# Two binding energies, two hidden parameters: the H₂⁻ pair

Two hydrogen atoms of a process gas are held at a fixed separation $R$ and share one extra electron. The electron has two bound terms: gerade (even under inversion about the midpoint) and ungerade (odd). The following readings are made for this exercise and rounded as data are.

| Term | Binding energy / eV | Standard error / eV |
|---|---|---|
| gerade, $B_g$ | 0.866 | 0.002 |
| ungerade, $B_u$ | 0.616 | 0.002 |

The errors are independent and include the rounding. Binding energies are counted from a free electron at rest and the neutral pair at the same $R$. Neither $R$ nor the strength with which one atom binds the electron is known. The task is to infer both, with their errors.

## Step 1. The model

Each atom is a zero-range centre: it acts on the electron through a boundary condition at its nucleus, and the electron is free elsewhere. For a bound state of energy $-\hbar^2\kappa^2/(2m_e)$ with $\kappa>0$, take

$$\psi=\sum_j c_j\,\frac{e^{-\kappa r_j}}{r_j},$$

where $r_j$ is the distance from centre $j$. The boundary condition at centre $i$ is

$$\psi\to c_i\left(\frac1{r_i}-\kappa_i\right)\quad\text{as } r_i\to0 .$$

The constant $\kappa_i$ is the inverse scattering length of the centre. A lone centre with $\kappa_i>0$ binds the electron with $\kappa=\kappa_i$.

**Pause and predict.** Which constant term does $\psi$ have at centre $i$ when other centres are present?

The centre's own wave gives $c_i(1/r_i-\kappa)$, and each other centre adds the value of its wave at distance $R_{ij}$. Matching the constants gives

$$(\kappa-\kappa_i)\,c_i-\sum_{j\ne i}\frac{e^{-\kappa R_{ij}}}{R_{ij}}\,c_j=0 .$$

A nonzero solution requires

$$\det\left[(\kappa-\kappa_i)\delta_{ij}-(1-\delta_{ij})\frac{e^{-\kappa R_{ij}}}{R_{ij}}\right]=0 .$$

For $N=2$, 3 or 4 equal centres at equal mutual distances $R$, write $\kappa_i=\kappa_0$. The matrix with zeros on the diagonal and ones elsewhere has the eigenvalue $N-1$ once and $-1$ with multiplicity $N-1$. With $s$ for either eigenvalue,

$$\kappa-\kappa_0=\frac{s\,e^{-\kappa R}}{R}.$$

Setting $x=(\kappa-\kappa_0)R$ turns this into $xe^x=s\,e^{-\kappa_0R}$, so that

$$\kappa=\kappa_0+\frac{W(s\,e^{-\kappa_0R})}{R},$$

where $W$ is the principal branch of the Lambert function. For $s=-1$ the equation reads $x=-e^{-\kappa R}$, so a bound state, $\kappa>0$, has $x>-1$ and lies on that branch.

For the pair, $s=+1$ belongs to $c_1=c_2$, the gerade term, and $s=-1$ to $c_1=-c_2$, the ungerade term:

$$\kappa_g-\kappa_0=\frac{e^{-\kappa_gR}}R,\qquad \kappa_u-\kappa_0=-\frac{e^{-\kappa_uR}}R .$$

## Step 2. From energies to decay constants

The relation $\kappa=\sqrt{2m_eB}/\hbar$ gives, with $a_0$ the Bohr radius,

- $\kappa_g=$ 0.2523 $a_0^{-1}$,
- $\kappa_u=$ 0.2128 $a_0^{-1}$.

**Pause and predict.** There are two equations and two unknowns. Which combination removes $\kappa_0$?

The difference does. Define the mean and the half-difference

$$\bar\kappa=\frac{\kappa_g+\kappa_u}2,\qquad d=\frac{\kappa_g-\kappa_u}2,\qquad u=dR .$$

Subtracting the two equations and multiplying by $R/2$ gives

$$u=e^{-(\bar\kappa/d)u}\cosh u .$$

The right side is half the sum of $e^{-\kappa_uR}$ and $e^{-\kappa_gR}$. It falls from 1 towards 0 as $R$ grows, while the left side rises from 0. There is therefore one root for every pair $\kappa_g>\kappa_u>0$.

Adding the two equations gives

$$\kappa_0=\bar\kappa+\frac{e^{-\bar\kappa R}\sinh u}{R}.$$

The equation for $u$ says that $e^{-\bar\kappa R}/R=d/\cosh u$. Hence

$$R=\frac ud,\qquad \kappa_0=\bar\kappa+d\tanh u .$$

**Pause and predict.** Is $\kappa_0$ below, at or above the mean of the two decay constants?

It is above, because $d\tanh u>0$. The ungerade term is pushed down in $\kappa$ by more than the gerade term is pushed up, since its slower decay makes $e^{-\kappa_uR}$ the larger overlap.

The root is $u=$ 0.1579, and the inferred parameters are

- $R=$ 7.99 $a_0$,
- $\kappa_0=$ 0.2356 $a_0^{-1}$.

Putting them back into the Lambert formula with $s=\pm1$ returns both decay constants, and so both readings.

## Step 3. How errors carry through

Let the readings change by small amounts $\delta B_g$ and $\delta B_u$, and keep first order. Since $B\propto\kappa^2$,

$$\delta\kappa_g=\frac{\kappa_g}{2B_g}\,\delta B_g,\qquad \delta\kappa_u=\frac{\kappa_u}{2B_u}\,\delta B_u .$$

Use the abbreviations

$$q_g=e^{-\kappa_gR},\quad q_u=e^{-\kappa_uR},\quad p_g=q_g(1+\kappa_gR),\quad p_u=q_u(1+\kappa_uR).$$

Differentiating the two equations of the pair gives

$$(1+q_g)\,\delta\kappa_g+\frac{p_g}{R^2}\,\delta R=\delta\kappa_0,$$

$$(1-q_u)\,\delta\kappa_u-\frac{p_u}{R^2}\,\delta R=\delta\kappa_0 .$$

**Pause and predict.** Suppose both readings are too high. Do the two errors reinforce or oppose each other in $R$? And in $\kappa_0$?

Subtract the equations to isolate $\delta R$. To isolate $\delta\kappa_0$, multiply the first by $p_u$ and the second by $p_g$, then add:

$$\delta R=-R^2\,\frac{(1+q_g)\,\delta\kappa_g-(1-q_u)\,\delta\kappa_u}{p_g+p_u},$$

$$\delta\kappa_0=\frac{p_u(1+q_g)\,\delta\kappa_g+p_g(1-q_u)\,\delta\kappa_u}{p_g+p_u}.$$

Because $0<q_u<1$, every bracket is positive. Errors of equal sign therefore oppose each other in $R$ and reinforce each other in $\kappa_0$. The separation is read from the splitting, the binding strength from the common level.

With $\delta\kappa$ expressed through $\delta B$, the sensitivities are:

| Parameter | Change per eV of $B_g$ | Change per eV of $B_u$ |
|---|---|---|
| $R/a_0$ | −11.8 | 10.1 |
| $\kappa_0a_0$ | 0.0910 | 0.0634 |

For independent errors of equal standard deviation $\sigma$,

$$\sigma_R=\sigma\sqrt{\left(\frac{\partial R}{\partial B_g}\right)^2+\left(\frac{\partial R}{\partial B_u}\right)^2},$$

and likewise for $\kappa_0$. The results are

- $R=$ (7.99 ± 0.03) $a_0$,
- $\kappa_0=$ (0.23563 ± 0.00022) $a_0^{-1}$.

Now replace the independent errors by a calibration offset of +0.002 eV shared by both readings. The sensitivities then add with their signs. The inferred $R$ shifts by −0.0034 $a_0$, less than a fifth of its standard error above. The inferred $\kappa_0$ shifts by 3.1 × 10⁻⁴ $a_0^{-1}$, more than its standard error, because the sum of two positive numbers exceeds the root of the sum of their squares.

## Step 4. A quantity that needs both parameters

How far is the pair from losing its ungerade term? The ungerade equation can be written

$$\kappa_0R=\kappa_uR+e^{-\kappa_uR}.$$

The right side equals 1 at $\kappa_uR=0$ and increases from there. The ungerade term is thus bound when $\kappa_0R>1$.

**Pause and predict.** May the errors of $R$ and $\kappa_0$ be combined as if they were independent?

They may not: both come from the same two readings. Form the sensitivity of the product to each reading first, and square afterwards:

$$\frac{\partial(\kappa_0R)}{\partial B_g}=R\,\frac{\partial\kappa_0}{\partial B_g}+\kappa_0\,\frac{\partial R}{\partial B_g},$$

with the same form for $B_u$. This gives $\kappa_0R=$ 1.883 ± 0.007, above the threshold. At fixed $\kappa_0$ the ungerade term would vanish on approach at $R=1/\kappa_0=$ 4.24 $a_0$.

## Step 5. Can the readings contradict the model?

**Pause and predict.** The parameters reproduce both readings. Does that support the model?

It does not. Step 2 found a solution for every pair $\kappa_g>\kappa_u>0$, so two such readings cannot refute the model. A third reading can. With the atoms far apart, $e^{-\kappa R}/R\to0$ and both terms tend to the binding energy of a lone centre,

$$B_0=\frac{\hbar^2\kappa_0^2}{2m_e},\qquad \delta B_0=\frac{\hbar^2\kappa_0}{m_e}\,\delta\kappa_0 .$$

The first two readings predict $B_0=$ (0.7554 ± 0.0014) eV. The plain average of the two binding energies, 0.7410 eV, lies below this value.

How do the two terms approach the energy of a lone centre as the atoms separate? With $\kappa_0$ held at 0.2356 $a_0^{-1}$ and the two readings placed at the inferred $R$, the gerade binding energy falls towards $B_0$ from above, while the ungerade one rises towards it from below. The ungerade curve leaves zero at $\kappa_0R=1$; its zero value at smaller $R$ stands for the absence of a bound ungerade term.

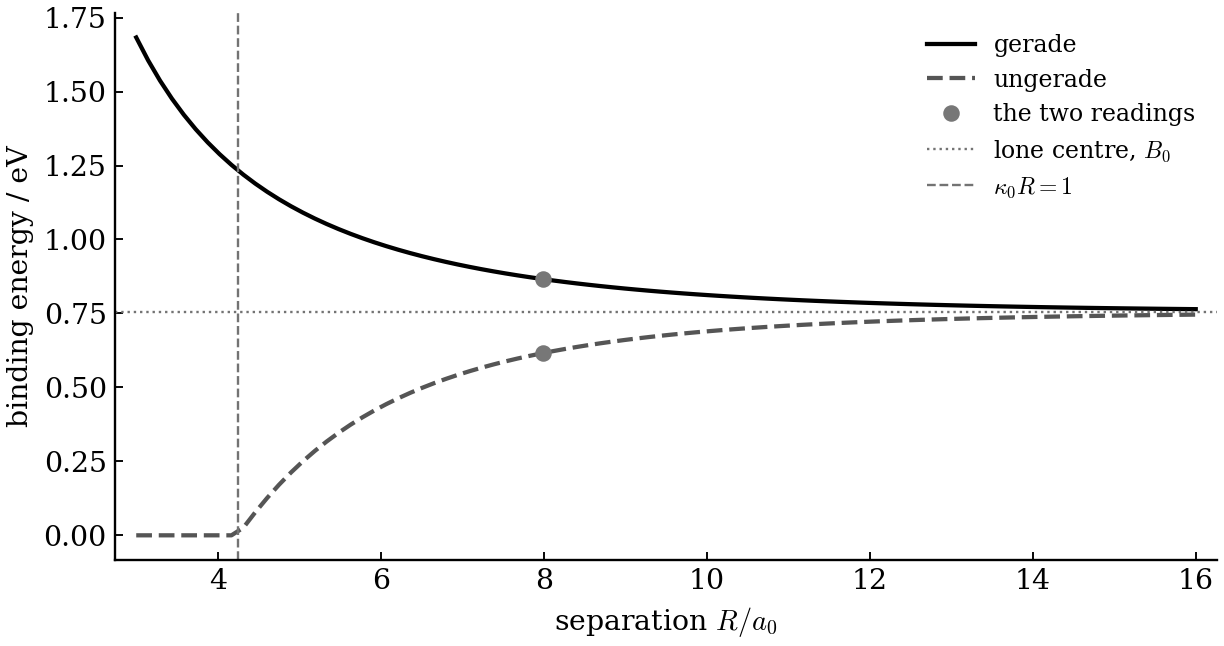

Let a third reading, also made for the exercise, be 0.757 eV with an independent standard error of 0.002 eV. It differs from the prediction by 0.0016 eV. The standard error of that difference is $\sqrt{\sigma^2+\sigma_{B_0}^2}=$ 0.0025 eV. The discrepancy is smaller than one standard error, so the three readings are compatible with the model at that level.

## Step 6. When one term is left

Let the atoms approach until $|\kappa_0|R\to0$. The ungerade term is then gone, and one reading remains.

**Pause and predict.** Which parameter does the gerade energy still determine?

With $y=\kappa_gR$, the gerade equation is $y=\kappa_0R+e^{-y}$. In the limit $y=e^{-y}$, so $y=W(1)$ and

$$B_g=\frac{W(1)^2}{2}\,\frac{\hbar^2}{m_eR^2},\qquad \frac{W(1)^2}{2}=$$

0.161. The reading determines $R$, with $\delta R/R=-\delta B_g/(2B_g)$. The binding strength enters through the first correction,

$$y=W(1)+\frac{\kappa_0R}{1+W(1)}+\dots,$$

which vanishes with $\kappa_0R$. In this limit the gerade energy measures the separation and carries no information about $\kappa_0$. At the separation inferred above, the second term supplies the missing equation.